Appendix: Sheet conductance of a metal film under an inert overlayer

Premises and scaling

A film of metal thickness d has bulk conductivity σ₀, mean free path λ, a spherical Fermi surface and one relaxation time. The field lies in the plane. An overlayer that carries no current changes the specularity of one face from p₁ to p₂ = p₁ + Δp. The other face keeps specularity q, and d, σ₀ and λ stay fixed. Diffusely scattered electrons carry no mean in-plane drift.

Sheet conductance G has the dimension of conductivity times length, so

ΔG = (3/16) σ₀λ Δp · S(κ, p₁, p₂, q), κ = d/λ.

The factor 3/16 is chosen so that S → 1 in a thick film, as shown next.

Kinetic solution

Let z be the distance from the changed face, u = |cos θ| measured from the film normal, and E = exp(−κ/u). Relative to bulk, the drift of electrons leaving the changed face is 1 − a exp[−z/(λu)], and that of electrons leaving the other face is 1 − b exp[−(d−z)/(λu)]. For specularity p of the changed face, the boundary conditions are

1 − a = p(1 − bE), 1 − b = q(1 − aE).

They give

a + b = [2 − p − q + (p + q − 2pq)E]/(1 − pqE²).

Integration over z and angle yields

G = σ₀d − (3/4)σ₀λ ∫₀¹ (u − u³)(1 − E)(a + b) du.

Subtracting the values at p₁ and p₂ gives

S = 4 ∫₀¹ (u − u³)(1 − E)²(1 + qE)² / [(1 − p₁qE²)(1 − p₂qE²)] du.

Thick film, κ → ∞

Here E → 0 and the integral tends to 1/4, hence

ΔG → (3/16) σ₀λ Δp,

independent of d. With J(κ) = ∫₀¹ (u − u³) exp(−κ/u) du, the first correction for q < 1 is

S ≈ 1 − 8(1 − q)J(κ), J(κ) ≈ (2e^(−κ)/κ²)(1 − 9/κ).

For q = 1 this term vanishes, leaving S ≈ 1 − 4(2 − p₁ − p₂)J(2κ). The two corrections are equal near 1 − q = (2 − p₁ − p₂)e^(−κ)/8 for large κ, which marks the crossover in q.

Thin film, κ → 0

For fixed p₁q and p₂q below 1, the range κ ≪ u ≪ 1 gives the leading logarithm

S ≈ 4κ² ln(1/κ) (1 + q)²/[(1 − p₁q)(1 − p₂q)].

For q = 0, put t = κ/u and integrate by parts twice. This fixes the constant beside the logarithm:

S ≈ 4κ²[ln(1/κ) + 1 − γ − 2 ln 2],

where γ is Euler's constant.

Size of Δp

At q = 0 the response is linear in Δp. Otherwise the thin-film coefficient of S differs from its value for Δp → 0 at the same p₁ by the relative correction qΔp/(1 − p₂q). In the thick limit the response is linear for every allowed Δp.

Crossover in thickness

For q = 0, S rises monotonically with κ and equals 1/2 at κ = 0.591.

How does the specularity of the other face shift this crossover? The plot shows the full integral S against κ for q = 0, 1/2 and 1, with an assumed p₁ = 0.5 and with Δp = −0.4. The larger q is, the thinner the film in which S reaches 1/2, while all three curves approach the same thick-film limit S = 1.

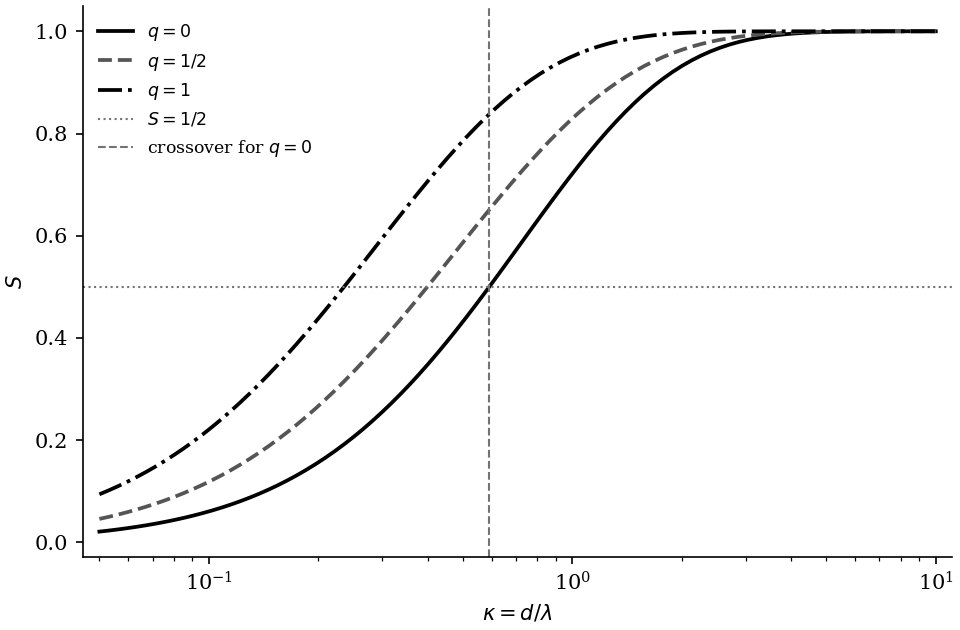

Numbers for an oxidised face

Take a model metal film with d = 100 nm and Δp = −0.4, and assume σ₀ = 4 × 10⁷ S/m, λ = 20 nm, p₁ = 0.5 and q = 0.2. Then κ = 5.

• Thick-film law: ΔG = −0.06000 S.
• Full integral: ΔG = −0.05993 S, smaller in magnitude by 0.11 %.
• Relative change of G: −1.58 %.
• Thickness at which S = 1/2 if q = 0: 11.8 nm.

If oxidation also consumes a metal thickness δ, the thick-film conductance falls by a further σ₀δ. This loss equals the specularity loss at δ = (3/16)λ|Δp| = 1.50 nm.